\section{The charge-transfer eigenvalue of stretched $\mathrm{H}_2^+$}

\subsection*{Problem}

Two protons $A$ and $B$, a distance $R$ apart, share one electron. The Kohn--Sham equations are solved in one spin channel, the other being held empty, within the following model.

The basis consists of one frozen orbital $\phi(r)=(\pi a_0^3)^{-1/2}e^{-r/a_0}$ on each proton, with $r$ measured from that proton. The overlap is set to zero, so the basis is orthonormal. A state is described by a real symmetric $2\times2$ density matrix $P$ with site occupations $n_A=P_{AA}$ and $n_B=P_{BB}$, where $n_A+n_B=1$. The Hartree and exchange energies of the clouds $n_A\phi^2$ and $n_B\phi^2$ are evaluated for each cloud separately, and the two clouds repel each other as point charges, with energy $Vn_An_B$, where
\begin{equation}
V=\frac{e^2}{4\pi\varepsilon_0R}=E_h\,\frac{a_0}{R}.
\end{equation}
As the semilocal functional take local exchange for a fully spin-polarised density $\rho$, without gradient or correlation terms:
\begin{equation}
E_x[\rho]=-\frac34\left(\frac{6}{\pi}\right)^{1/3}E_ha_0\int\rho^{4/3}\,d^3r .
\label{eq:ct-exchange}
\end{equation}
The sites are coupled by a density-independent matrix element $-t$, for which we assume
\begin{equation}
t(R)=t_0\,\frac{R}{a_0}\,e^{-R/a_0}
\label{eq:ct-hopping}
\end{equation}
with the assumed amplitude $t_0=0.7\,E_h$. All results below are those of this model.

The levels are filled according to the Fermi--Dirac function $f(\epsilon)=[1+e^{(\epsilon-\mu)/k_BT}]^{-1}$, with $\mu$ adjusted so that they hold one electron. At $T=0$ the lower level is full and the upper one empty. One self-consistent-field (SCF) step builds the Hamiltonian from an input imbalance $m=n_A-n_B$ and returns an output imbalance $F(m)$. The steps are combined by linear mixing,
\begin{equation}
m_{k+1}=(1-\alpha)\,m_k+\alpha F(m_k),\qquad 0<\alpha\le1 .
\label{eq:ct-mixing}
\end{equation}
The charge-transfer eigenvalue $\lambda$ is defined as the slope of the residual $m-F(m)$ at the fixed point, so that $\lambda=1$ when the output does not respond to the input.

The data are $R=10\,a_0$, a smearing width $k_BT=0.1$~eV, a mixing parameter $\alpha=0.05$ and a starting value $m_0=0.001$. Where the distance is varied, $R\ge 6\,a_0$. The atomic units are $E_h=27.211$~eV and $a_0=0.5292$~\AA.

\begin{enumerate}
\item[(a)] Construct the map $F(m)$.
\item[(b)] Derive $\lambda$ at the symmetric solution $m=0$, and find its limits for $T\to0$ and for $t\to0$.
\item[(c)] Show that $m=0$ is the unique fixed point, and find the condition on $\alpha$ under which the iteration reaches it.
\item[(d)] Evaluate $\lambda$ and the first iterates with and without smearing, and follow $\lambda$ as the bond is stretched.
\item[(e)] Find the smearing that the given $\alpha$ requires, at the given distance and at all distances together. By how much does the given smearing raise the energy?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The SCF map.}
The solution of Poisson's equation for the density $\phi^2$ that is finite at the origin and vanishes at infinity gives the Hartree potential
\begin{equation}
v(r)=\frac{E_h}{x}\left[1-(1+x)e^{-2x}\right],\qquad x=\frac{r}{a_0}.
\end{equation}
A cloud $n\phi^2$ therefore has the Hartree energy $\tfrac12Jn^2$, with
\begin{equation}
\begin{aligned}
J=\int\phi^2v\,d^3r&=4E_h\int_0^\infty xe^{-2x}\left[1-(1+x)e^{-2x}\right]dx\\
&=\frac58E_h=17.01\ \mathrm{eV}.
\end{aligned}
\end{equation}
Its exchange energy is $-Cn^{4/3}$. Since $\int\phi^{8/3}d^3r=27/(64\pi^{1/3}a_0)$, Eq.~\eqref{eq:ct-exchange} gives
\begin{equation}
C=\frac{81}{256}\left(\frac{6}{\pi^2}\right)^{1/3}E_h=7.294\ \mathrm{eV}.
\end{equation}
The energy of the model is then
\begin{equation}
E=E_0-t\,(P_{AB}+P_{BA})+\sum_{X=A,B}\left(\tfrac12Jn_X^2-Cn_X^{4/3}\right)+Vn_An_B .
\label{eq:ct-energy}
\end{equation}
Here $E_0$ collects the on-site kinetic energy, the attraction to both protons and the repulsion between the protons. It is independent of $P$, because the sites are equivalent and $n_A+n_B=1$.

The Kohn--Sham Hamiltonian $H$ is the derivative of $E$ with respect to $P$. Its off-diagonal elements are $-t$. Up to a common constant its diagonal elements are
\begin{equation}
\epsilon_A=Jn_A-\tfrac43Cn_A^{1/3}+Vn_B,\qquad
\epsilon_B=Jn_B-\tfrac43Cn_B^{1/3}+Vn_A .
\end{equation}
With $n_A=(1+m)/2$ and $n_B=(1-m)/2$, the difference of the site energies is
\begin{equation}
\begin{aligned}
\Delta(m)&=\epsilon_A-\epsilon_B=(J-V)\,m-\tfrac43C\,g(m),\\
g(m)&=\left(\frac{1+m}{2}\right)^{1/3}-\left(\frac{1-m}{2}\right)^{1/3}.
\end{aligned}
\label{eq:ct-delta}
\end{equation}
Separating the mean site energy $\bar\epsilon$, we write
\begin{equation}
H=\bar\epsilon\,\mathbf 1+h,\qquad
h=\begin{pmatrix}\Delta/2&-t\\-t&-\Delta/2\end{pmatrix},\qquad
w=\sqrt{\tfrac14\Delta^2+t^2}.
\end{equation}
Because $h^2=w^2\,\mathbf 1$ and $h$ is traceless, the levels are $\epsilon_\pm=\bar\epsilon\pm w$, and the projectors onto them are $\tfrac12(\mathbf 1\pm h/w)$. The identity $f(\mu+w)+f(\mu-w)=1$ shows that $\mu=\bar\epsilon$ places one electron in the two levels, whatever the value of $\Delta$. Their occupations are
\begin{equation}
f_\pm=\frac12\left[1\mp\tanh\frac{w}{2k_BT}\right],
\end{equation}
and the output density matrix, the sum of the projectors weighted with $f_\pm$, is
\begin{equation}
P^{\mathrm{out}}=\frac12\left[\mathbf 1-\frac{h}{w}\tanh\frac{w}{2k_BT}\right].
\label{eq:ct-density}
\end{equation}
The difference of its diagonal elements is the SCF map:
\begin{equation}
F(m)=-\frac{\Delta(m)}{2w(m)}\tanh\frac{w(m)}{2k_BT}.
\label{eq:ct-map}
\end{equation}
At $T=0$ the hyperbolic tangent is replaced by 1. The map is odd in $m$, so $m=0$ is a fixed point, and $|F|<1$ because $|\Delta|<2w$.

\paragraph{(b) The eigenvalue.}
By the chain rule, $F'(0)$ is the product of two factors: the change of $\Delta$ with the input imbalance, and the change of the output imbalance with $\Delta$. Since $g'(0)=2^{2/3}/3$, the first factor is
\begin{equation}
\Delta'(0)=U_{\mathrm{eff}}=U-V,\qquad
U=J-\tfrac49\,2^{2/3}\,C=11.86\ \mathrm{eV}.
\label{eq:ct-ueff}
\end{equation}
In atomic units this reads $U_{\mathrm{eff}}=U-1/R$. The constant $U$ is the curvature of the on-site energy $\tfrac12Jn^2-Cn^{4/3}$ at $n=\tfrac12$. The term $-V$ arises because charge added to one site is taken from the other, which lowers the repulsion felt from that site.

For the second factor, note that $w=t+O(\Delta^2)$. To first order in $\Delta$ we may set $w=t$ in Eq.~\eqref{eq:ct-map}, and the response is
\begin{equation}
\chi=\left.\frac{\partial F}{\partial\Delta}\right|_{\Delta=0}
=-\frac{1}{2t}\tanh\frac{t}{2k_BT}
=\frac{f_+-f_-}{\epsilon_+-\epsilon_-}.
\label{eq:ct-chi}
\end{equation}
The levels and their occupations are unchanged at this order, so the response comes from the polarisation of the orbitals. The lower orbital acquires the imbalance $-\Delta/2t$ and the upper one $+\Delta/2t$. Smearing occupies both, and the two contributions partly cancel.

With $\lambda=1-F'(0)=1-\chi U_{\mathrm{eff}}$ we obtain
\begin{equation}
\boxed{\;\lambda=1+\frac{U_{\mathrm{eff}}}{2t}\tanh\frac{t}{2k_BT}\;}
\label{eq:ct-lambda}
\end{equation}
which is dimensionless, as $U_{\mathrm{eff}}$, $t$ and $k_BT$ are all energies. Its two limits, taken at fixed $U_{\mathrm{eff}}$, are
\begin{equation}
\lambda\to1+\frac{U_{\mathrm{eff}}}{2t}\quad(T\to0),\qquad
\lambda\to1+\frac{U_{\mathrm{eff}}}{4k_BT}\quad(t\to0).
\label{eq:ct-limits}
\end{equation}
Without smearing, $\lambda$ diverges as the inverse of the gap $2t$. At $T>0$ it saturates, because the difference quotient in Eq.~\eqref{eq:ct-chi} tends to the derivative $f'(\mu)=-1/(4k_BT)$. For $z>0$ we have both $\tanh z<1$ and $\tanh z<z$, so for positive $U_{\mathrm{eff}}$ each limit is also an upper bound on $\lambda$. The two bounds cross at $2t=4k_BT$.

\paragraph{(c) Convergence.}
Near $m=0$, Eq.~\eqref{eq:ct-mixing} becomes $m_{k+1}=(1-\alpha\lambda)m_k$. For positive $\lambda$ the fixed point attracts if
\begin{equation}
\alpha<\frac{2}{\lambda}
\label{eq:ct-condition}
\end{equation}
and repels if $\alpha>2/\lambda$. To extend this to an arbitrary start, we bound the full map.

For $0<m<1$ the second derivative $g''=\tfrac1{18}(n_B^{-5/3}-n_A^{-5/3})$ is positive. The convex function $g$, with $g(0)=0$ and $g(1)=1$, lies between its tangent and its chord: $g'(0)\,m\le g(m)\le m$. Since $\Delta$ is odd, it follows that
\begin{equation}
J-V-\tfrac43C\;\le\;\frac{\Delta(m)}{m}\;\le\;U_{\mathrm{eff}},\qquad 0<|m|\le1 .
\end{equation}
The lower bound increases with $R$ and equals $2.75$~eV at $R=6\,a_0$, so it is positive at all distances considered. Furthermore $w\ge t$, and $\tanh z/z$ decreases for $z>0$, its derivative having the sign of $2z-\sinh2z$. At $T=0$ the corresponding factor $1/w$ decreases as well. Equation~\eqref{eq:ct-map} can therefore be written as
\begin{equation}
F(m)=-q(m)\,m,\qquad 0<q(m)\le\lambda-1 .
\label{eq:ct-bound}
\end{equation}
A fixed point satisfies $[1+q(m)]\,m=0$, so $m=0$ is the unique one. A mixing step multiplies $m_k$ by $1-\alpha[1+q(m_k)]$, a number between $1-\alpha\lambda$ and $1-\alpha$. Hence
\begin{equation}
|m_{k+1}|\le\max\bigl(|1-\alpha\lambda|,\;1-\alpha\bigr)\,|m_k| ,
\end{equation}
and condition~\eqref{eq:ct-condition} guarantees convergence from every start in $[-1,1]$.

If instead $\alpha\lambda>2$, the continuous function $1+q(m)$ exceeds $2/\alpha$ near $m=0$, while $1+q(1)<2\le2/\alpha$. At some $m_c$ between 0 and 1 it equals $2/\alpha$, that is,
\begin{equation}
|F(m_c)|=\frac{2-\alpha}{\alpha}\,m_c .
\label{eq:ct-cycle}
\end{equation}
The iteration then has a two-cycle, in which $m_c$ and $-m_c$ are mapped onto each other.

\paragraph{(d) Numerical values.}
At $R=10\,a_0=5.29$~\AA, Eqs.~\eqref{eq:ct-hopping} and~\eqref{eq:ct-ueff} give
\begin{equation}
\begin{aligned}
t&=8.648\ \mathrm{meV},\\
U_{\mathrm{eff}}&=11.861\ \mathrm{eV}-2.721\ \mathrm{eV}=9.140\ \mathrm{eV}.
\end{aligned}
\end{equation}
Without smearing,
\begin{equation}
\lambda=1+\frac{9.140\ \mathrm{eV}}{0.01730\ \mathrm{eV}}=529,
\end{equation}
and condition~\eqref{eq:ct-condition} reads $\alpha<0.00378$. With $k_BT=0.1$~eV the argument of the hyperbolic tangent is $t/2k_BT=0.04324$, and
\begin{equation}
\lambda=1+\frac{9.140\ \mathrm{eV}}{0.01730\ \mathrm{eV}}\times 0.04321=23.8.
\end{equation}
This lies below the saturation value of Eq.~\eqref{eq:ct-limits} by $0.014$, and the condition becomes $\alpha<0.0839$.

The given $\alpha=0.05$ violates the first condition and meets the second. The linear multiplier $1-\alpha\lambda$ is $-25.5$ without smearing and $-0.192$ with it. Iterating the full map~\eqref{eq:ct-map} from $m_0=0.001$ gives the following ratios $m_k/m_0$.

\begin{center}
\begin{tabular}{ccc}
\hline
$k$ & $T=0$ & $k_BT=0.1$~eV\\
\hline
1 & $-22.4$ & $-0.192$\\
2 & $28.5$ & $0.0368$\\
\hline
\end{tabular}
\end{center}

With smearing the imbalance decays with the linear multiplier. Without it the imbalance changes sign and grows in magnitude in each of the two steps. At $T=0$, Eq.~\eqref{eq:ct-cycle} has the solution $m_c=0.0256$. On this two-cycle an input with $0.513$ of the electron on one proton returns an output with $0.9986$ of it on the other.

Repeating the evaluation of Eq.~\eqref{eq:ct-lambda} at other distances gives:

\begin{center}
\begin{tabular}{ccccc}
\hline
$R/a_0$ & $t$ (meV) & $U_{\mathrm{eff}}$ (eV) & $\lambda$ at $T=0$ & $\lambda$ at $k_BT=0.1$~eV\\
\hline
$6$ & $283$ & $7.33$ & $13.9$ & $12.5$\\
$8$ & $51.1$ & $8.46$ & $83.7$ & $21.7$\\
$10$ & $8.65$ & $9.14$ & $529$ & $23.8$\\
$12$ & $1.40$ & $9.59$ & $3420$ & $25.0$\\
$14$ & $0.222$ & $9.92$ & $2.24 \times 10^{4}$ & $25.8$\\
$\infty$ & $0$ & $11.9$ & $\infty$ & $30.7$\\
\hline
\end{tabular}
\end{center}

In this range $U_{\mathrm{eff}}$ rises and $t$ falls with $R$, so $\lambda$ increases monotonically in both columns. At $T=0$ it grows asymptotically as $e^{R/a_0}/R$ and passes $2/\alpha=40$ at $R=7.19\,a_0$, beyond which the fixed point repels. With smearing it approaches the finite value $1+U/(4k_BT)$ from below.

How far can the bond be stretched before the iteration with $\alpha=0.05$ stops converging? The plot shows $\lambda$ from Eq.~\eqref{eq:ct-lambda} against $R$, without smearing and for two widths, together with the limit $2/\alpha=40$ above which the fixed point repels. The $T=0$ curve crosses this limit at $R=7.19\,a_0$ and a width of $0.05$~eV only postpones the crossing, whereas for $k_BT=0.1$~eV the curve levels off along its bound $1+U_{\mathrm{eff}}/(4k_BT)$ and stays below the limit.

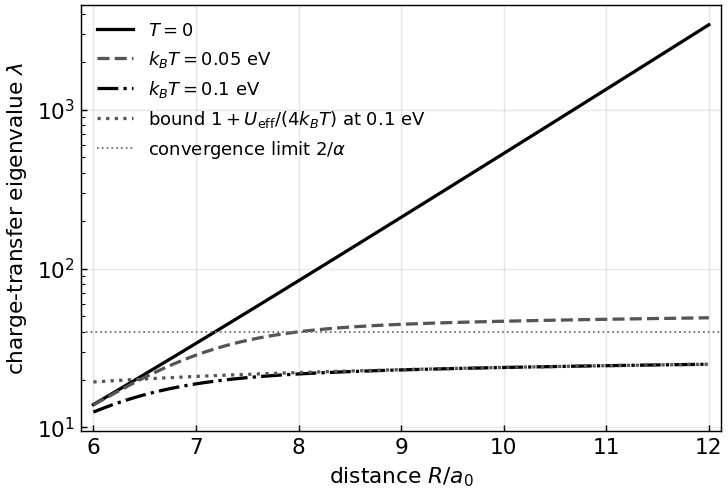

\paragraph{(e) The required smearing and its effect on the energy.}
Inserting Eq.~\eqref{eq:ct-lambda} into condition~\eqref{eq:ct-condition} gives
\begin{equation}
\tanh\frac{t}{2k_BT}<y,\qquad y=\frac{2t}{U_{\mathrm{eff}}}\,\frac{2-\alpha}{\alpha}.
\end{equation}
For $y>1$ this holds without smearing. At $R=10\,a_0$, however, $y=0.07380$, and the width must satisfy
\begin{equation}
k_BT>\frac{t}{2\,\mathrm{artanh}\,y}
=\frac{8.648\ \mathrm{meV}}{0.1479}
=58.5\ \mathrm{meV}.
\end{equation}
Since $1+U/(4k_BT)$ is the least upper bound of $\lambda$ over all distances, condition~\eqref{eq:ct-condition} holds at every finite $R\ge 6\,a_0$ when this bound does not exceed $2/\alpha$, that is, when
\begin{equation}
k_BT\ge\frac{\alpha\,U}{4(2-\alpha)}=76.0\ \mathrm{meV}.
\end{equation}
The given width exceeds this threshold, so the given $\alpha$ converges along the whole stretching curve.

At the fixed point $n_A=n_B=\tfrac12$ for every $T$, and the on-site and intersite terms of Eq.~\eqref{eq:ct-energy} are unaffected by the smearing. The coupling term changes, because Eq.~\eqref{eq:ct-density} gives $P_{AB}=\tfrac12\tanh(t/2k_BT)$. The energy $E$, which contains no entropy term, rises by
\begin{equation}
E(T)-E(0)=t\left[1-\tanh\frac{t}{2k_BT}\right]=2t\,f_+ ,
\end{equation}
which is less than $t$ for any finite width. At $R=10\,a_0$ and $k_BT=0.1$~eV the upper level holds $f_+=0.478$ of the electron. The smearing thus raises $E$ by $8.27$~meV, leaves the self-consistent site occupations unchanged, and lowers the charge-transfer eigenvalue from $529$ to $23.8$.